THE SELF-ENERGY AS OPTICAL POTENTIAL AND ITS POLARISATION TAIL

Conventions

Atomic units are used: ħ = m = e = 4πε₀ = 1, with lengths in bohr (a₀) and energies in hartree. Electrons move about a fixed nucleus of charge Z at the origin. The Hamiltonian H is nonrelativistic and spin independent. It is the sum of the one-electron operators h = −∇²/2 − Z/r and the Coulomb repulsions.

The target is neutral (N = Z). It is in a normalised N-electron ground state |0⟩ with energy E₀, a definite spin projection, an ionisation energy I > 0 and an exponentially decaying density ρ(𝐫). The operator ψ(x) annihilates an electron at x = (𝐫, σ), and a_p annihilates one in spin orbital p of a complete orthonormal set. The projectile has energy E = k²/2 > 0. For complex z the one-electron Green's function is

G_pq(z) = ⟨0|a_p (z − H + E₀)⁻¹ a_q†|0⟩ + ⟨0|a_q† (z + H − E₀)⁻¹ a_p|0⟩.

A function of z written with the real argument E means its limit at z = E + i0.

Problem 1. One resolvent for addition and removal

Write G as a block of the resolvent of a single Hermitian operator.

Solution. Form pairs whose first member is an (N+1)-electron ket and whose second member is an (N−1)-electron bra. The scalar product of two pairs is the sum of the products of their members, where the product of the bra ⟨u| with the bra ⟨v| is defined as ⟨v|u⟩. To each orbital assign the pair

Y_q = (a_q†|0⟩, ⟨0|a_q†).

The anticommutation rule makes these pairs orthonormal:

(Y_p, Y_q) = ⟨0|a_p a_q† + a_q† a_p|0⟩ = δ_pq.

Their span is therefore a copy of the one-electron space. Let P project onto it, and put Q = 1 − P.

Define the Hermitian operator L to act as H − E₀ on the ket and as E₀ − H on the bra. The ket part of (Y_p, (z − L)⁻¹ Y_q) is the first term of G_pq, and the bra part is the second. Hence

G(z) = P (z − L)⁻¹ P.   (1)

Problem 2. The self-energy

The Dyson equation G(z) = [z − h − Σ(z)]⁻¹ defines Σ. Find its static and its energy-dependent part.

Solution. Split the equation (z − L)X = Y, with Y in the P space, into its two projections:

(z − PLP) PX − PLQ QX = Y,
(z − QLQ) QX = QLP PX.

Eliminating QX and using (1) gives

G(z)⁻¹ = z − PLP − M(z),
M(z) = PLQ (z − QLQ)⁻¹ QLP.   (2)

Since H|0⟩ = E₀|0⟩, the elements of PLP are

(Y_p, L Y_q) = ⟨0|{a_p, [H, a_q†]}|0⟩.

The one-electron part of H contributes h_pq. The commutator of the repulsion with ψ†(x′) is ψ†(x′) times the operator of the Coulomb potential of the electrons at 𝐫′. The rule {A, BC} = {A, B}C − B[A, C] then gives PLP = h + Σ_s, with

Σ_s(x, x′) = δ(x − x′) ∫ ρ(𝐫″)/|𝐫 − 𝐫″| d³r″ − γ(x, x′)/|𝐫 − 𝐫′|.   (3)

Here γ(x, x′) = ⟨0|ψ†(x′)ψ(x)|0⟩ is the density matrix of the correlated ground state. The two terms of (3) are the Hartree and exchange operators, and both are Hermitian. Comparison with the Dyson equation yields

Σ(z) = Σ_s + M(z).   (4)

Problem 3. The elastic wave

Let |Ψ⟩ be the (N+1)-electron scattering state of energy E₀ + E in which an electron is incident on |0⟩. Show that f(x) = ⟨0|ψ(x)|Ψ⟩ obeys a one-electron equation and contains the elastic amplitude. Assume that E is not an isolated eigenvalue of QLQ.

Solution. The pair X = (|Ψ⟩, 0) satisfies LX = EX. Its components in the P space are (Y_p, X) = ⟨0|a_p|Ψ⟩, so PX is the function f.

The incident wave is built from packets a†|0⟩ far from the target. For such a packet ⟨0|a† vanishes, because the target has no electron there. The incident wave thus lies in the P space, and QX has no incoming part. The outgoing solution of the Q equation is

QX = (E + i0 − QLQ)⁻¹ QLP f.

Inserting it into the P equation, (E − PLP)f = PLQ QX, and using (2) and (4) gives

[h + Σ(E)] f = E f.   (5)

At large r the operator ψ(x) removes the distant electron, and ⟨0| selects the part of Ψ in which the target is left in its initial state. The neutral target exerts no Coulomb force at large r, so with unit incident amplitude and the spin factor suppressed,

f → exp(i𝐤·𝐫) + F(𝐫̂) exp(ikr)/r.

The coefficient F is therefore the elastic amplitude of the full many-electron problem, with the target returned to |0⟩. No expansion in the interaction has been made. The nonlocal, energy-dependent operator

U(E) = −Z/r + Σ(E)

is the optical potential.

Problem 4. Hermiticity and absorption

Let Δ be the lowest excitation energy of a target state other than |0⟩ that the collision can leave behind at the given total spin projection. Assume that the continuum states at positive energy separate asymptotically into free electrons and a bound remainder. Show that Σ(E) is Hermitian below Δ and absorptive above it.

Solution. The identity 1/(y + i0) = PV(1/y) − iπδ(y), with PV the principal value, turns (2) into

Γ(E) ≡ i[Σ(E) − Σ(E)†] = 2π PLQ δ(E − QLQ) QLP.   (6)

This has the form 2π B†δ(E − QLQ)B with B = QLP, so Γ is positive semidefinite.

On the bra members the spectrum of L lies at or below −I, so they supply no channel at E > 0. On the ket members, a free electron with the target in a state of excitation energy ω has an energy of at least ω. The projector Q removes the channel in which the target is |0⟩. The positive-energy continuum of QLQ therefore begins at Δ. For 0 < E < Δ the delta function in (6) vanishes, and Σ(E) is Hermitian, apart from real poles at isolated eigenvalues of QLQ.

To interpret Γ, multiply (5) by f*, take the imaginary part and integrate over space. With the current 𝐣 = Im(f*∇f), the net flux through a large sphere is

∮ 𝐣·d𝐒 = 2 Im⟨f|Σ|f⟩ = −⟨f|Γ|f⟩.

Division of the lost flux by the incident flux k gives the cross section for leaving the elastic channel:

σ_loss = ⟨f|Γ|f⟩/k ≥ 0.   (7)

Above Δ the self-energy thus absorbs whenever f couples to an open channel. For a spherical target the same argument applies to each partial wave l. The elastic S-matrix element obeys |S_l| = 1 below Δ and |S_l| ≤ 1 above it.

Problem 5. The long-range tail

Let the neutral target have zero orbital angular momentum. Let ω₁ be its lowest positive excitation energy, and take 0 < E < ω₁. Find the leading term of U(E)f at large r, treating the expansion in 1/r term by term.

Solution. Consider the static part first. By Newton's shell theorem the Hartree potential of the spherical density cancels −Z/r up to an exponentially decaying remainder. The exchange term also decays exponentially, since |γ(x, x′)|² ≤ ρ(𝐫)ρ(𝐫′). Any power-law tail must come from M.

The squared norm of ψ(x)|0⟩ is at most ρ(𝐫). The bra members and the exchange of the distant electron with the target therefore contribute to no power of 1/r. In this region L is the sum of the projectile's kinetic energy T, the target's excitation energy and the coupling

V(𝐫) = −Z/r + ∑ᵢ 1/|𝐫 − 𝐫ᵢ| = 𝐫̂·𝐃/r² + O(r⁻³),

where 𝐃 = ∑ᵢ 𝐫ᵢ is summed over the target electrons.

Label the target states by n and their excitation energies by ωₙ. Sums over n include the continuum. Since V does not act on spin, it does not connect |0⟩ to other spin components of the ground level, and the sums run over ωₙ > 0. Each factor V kept inside the propagator of (2) costs a further r⁻². To leading order, then,

(Mf)(𝐫) = ∑ₙ V₀ₙ(𝐫) ∫ gₙ(|𝐫 − 𝐫′|) Vₙ₀(𝐫′) f(𝐫′) d³r′.

Here gₙ is the kernel of (E − ωₙ − T)⁻¹:

gₙ(s) = −exp(−κₙs)/(2πs),   κₙ² = 2(ωₙ − E) > 0.

The range of every kernel is at most 1/κ₁. For r ≫ 1/κ₁ we may replace Vₙ₀(𝐫′) by Vₙ₀(𝐫), because the gradient of the coupling carries one more power of 1/r.

The wave f varies on the scale 1/k, which does not grow with r, so it stays under the integral. To leading order it solves the free equation (∇² + k²)f = 0. Its mean over a sphere of radius s about 𝐫 is then f(𝐫) sin(ks)/(ks), as follows for each plane wave by angular integration. Hence

∫ gₙ f d³r′ = −(2/k) f(𝐫) ∫₀^∞ exp(−κₙs) sin(ks) ds
= −2f(𝐫)/(κₙ² + k²)
= −f(𝐫)/ωₙ.   (8)

The projectile energy has cancelled, and

(Mf)(𝐫) = −r⁻⁴ ∑ₙ [|⟨n|𝐫̂·𝐃|0⟩|²/ωₙ] f(𝐫) + O(r⁻⁵).

A uniform static field of strength ℰ along a unit vector ê adds ℰ ê·𝐃 to the target Hamiltonian. The second-order energy shift, −αℰ²/2, defines the static dipole polarisability

α = 2 ∑ₙ |⟨n|ê·𝐃|0⟩|²/ωₙ.   (9)

For a spherical target α is independent of ê. Choosing ê = 𝐫̂ gives

U(E) f = −[α/(2r⁴)] f + O(r⁻⁵).   (10)

Acting on the scattering wave, the total potential thus becomes local and attractive, with the same coefficient throughout 0 < E < ω₁. The tail belongs to U: the self-energy by itself also contains the Hartree term N/r, which the nucleus cancels.

Problem 6. Static potential and polarisability of hydrogen

For the hydrogen ground state φ₀ = exp(−r)/√π, of energy −1/2, find the local static potential and verify that α = 4.5 a.u.

Solution. The radial density is 4s² exp(−2s). The nucleus and the Hartree term of (3) together give

U_st(r) = −1/r + (4/r) ∫₀^r s² exp(−2s) ds + 4 ∫_r^∞ s exp(−2s) ds
= −(1 + 1/r) exp(−2r).   (11)

To evaluate (9), define χ = ∑ₙ |n⟩⟨n|r cos θ|0⟩/ωₙ. This function is orthogonal to φ₀ and satisfies

(h + 1/2) χ = r cos θ φ₀.

The substitution χ = u(r) cos θ φ₀ leads to

−(u″ + 2u′/r − 2u/r²)/2 + u′ = r.

For u = r + r²/2 the bracket equals 2 and u′ = 1 + r, so this is the normalisable solution. The angular mean of cos²θ is 1/3, and the ground-state moments are ⟨r²⟩ = 3 and ⟨r³⟩ = 15/2. Therefore

α = 2⟨φ₀|r cos θ|χ⟩ = (2/3)(⟨r²⟩ + ⟨r³⟩/2) = 9/2.

Problem 7. The thresholds of hydrogen

The hydrogen ground level is a spin doublet. Take |0⟩ to have spin up, and find Δ for each spin of the projectile.

Solution. The bound levels are −1/(2ν²) with ν = 1, 2, …, so

ω₁ = 1/2 − 1/8 = 3/8 hartree = 10.2 eV.

Conservation of the total spin projection makes Σ diagonal in the projectile's spin.

For a spin-up projectile the total projection is 1. The target cannot be left with spin down, so Δ = ω₁. This block of Σ is Hermitian for 0 < E < ω₁, and S_l = exp(2iδ_t), where δ_t is the real triplet phase shift of that partial wave.

For a spin-down projectile the initial state is an equal-weight superposition of singlet and triplet. Below ω₁ each scatters with its own real phase shift, δ_s or δ_t. Projecting back onto the initial spin state gives

S_l = [exp(2iδ_s) + exp(2iδ_t)]/2,
|S_l|² = cos²(δ_s − δ_t).

The missing probability, sin²(δ_s − δ_t), belongs to spin exchange, which leaves the target in the other member of the doublet at no cost in energy. For this block Δ = 0, and by (7) it is absorptive even below ω₁ whenever |S_l| < 1 in some partial wave.

Spin exchange requires an exchange of electrons, which contributes to no power of 1/r. The tail (10) therefore holds for both spin orientations.

Problem 8. An electron scattered by hydrogen

An electron of energy 1 eV, with spin parallel to that of the atom, meets a ground-state hydrogen atom. Decide whether it is absorbed, and evaluate (11) and the leading term of (10) at r = 10 a₀. Then take −α/(2r⁴) at all r as a model potential and find its first-order phase shifts for l = 1, 2, 3.

Solution. The energy lies below the threshold of 10.2 eV, so Σ is Hermitian and σ_loss = 0. The wave number is k = 0.271 a₀⁻¹. The longest kernel range is 1/κ₁ = 1.22 a₀, which is smaller than the given radius.

At that radius the leading term of the tail is

−α/(2r⁴) = −6.12 meV,

while U_st = −6.17 × 10⁻⁵ meV. The tail exceeds the local static potential in magnitude by a factor of 9.9 × 10⁴.

Evaluating (11) and the leading term of (10) at other radii, with α = 4.5 a.u., gives the two magnitudes plotted on a logarithmic scale, where r = 10 a₀ is marked. The local static potential falls exponentially and the tail only as r⁻⁴, so the gap between them widens rapidly with distance. The tail is an asymptotic form, and it represents U only for r ≫ 1/κ₁ = 1.22 a₀.

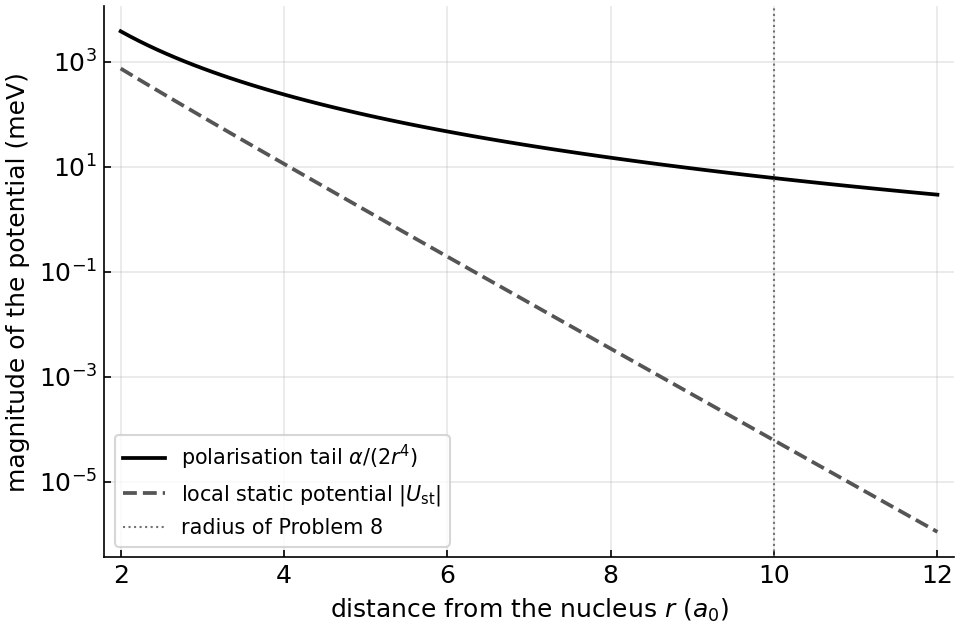

To first order in the model potential, with j_l the spherical Bessel function,

δ_l = −2k ∫₀^∞ j_l(kr)² [−α/(2r⁴)] r² dr = αk² ∫₀^∞ j_l(y)² y⁻² dy.

The integrand behaves as y^(2l−2) at the origin, so the integral converges for l ≥ 1. The Weber–Schafheitlin formula gives its value as π/[(2l − 1)(2l + 1)(2l + 3)], and thus

δ_l = παk²/[(2l − 1)(2l + 1)(2l + 3)].

The model's phase shifts are positive and proportional to E. At the given energy they are

δ₁ = 0.0693 rad,   δ₂ = 0.00990 rad,   δ₃ = 0.00330 rad.

For hydrogen, then, the elastic wave obeys [h + Σ(E)]f = Ef. For parallel spins Σ is Hermitian below 10.2 eV and absorptive above that energy. Below it, for either spin, the total potential acting on the wave tends to −9/(4r⁴) hartree, with r in bohr.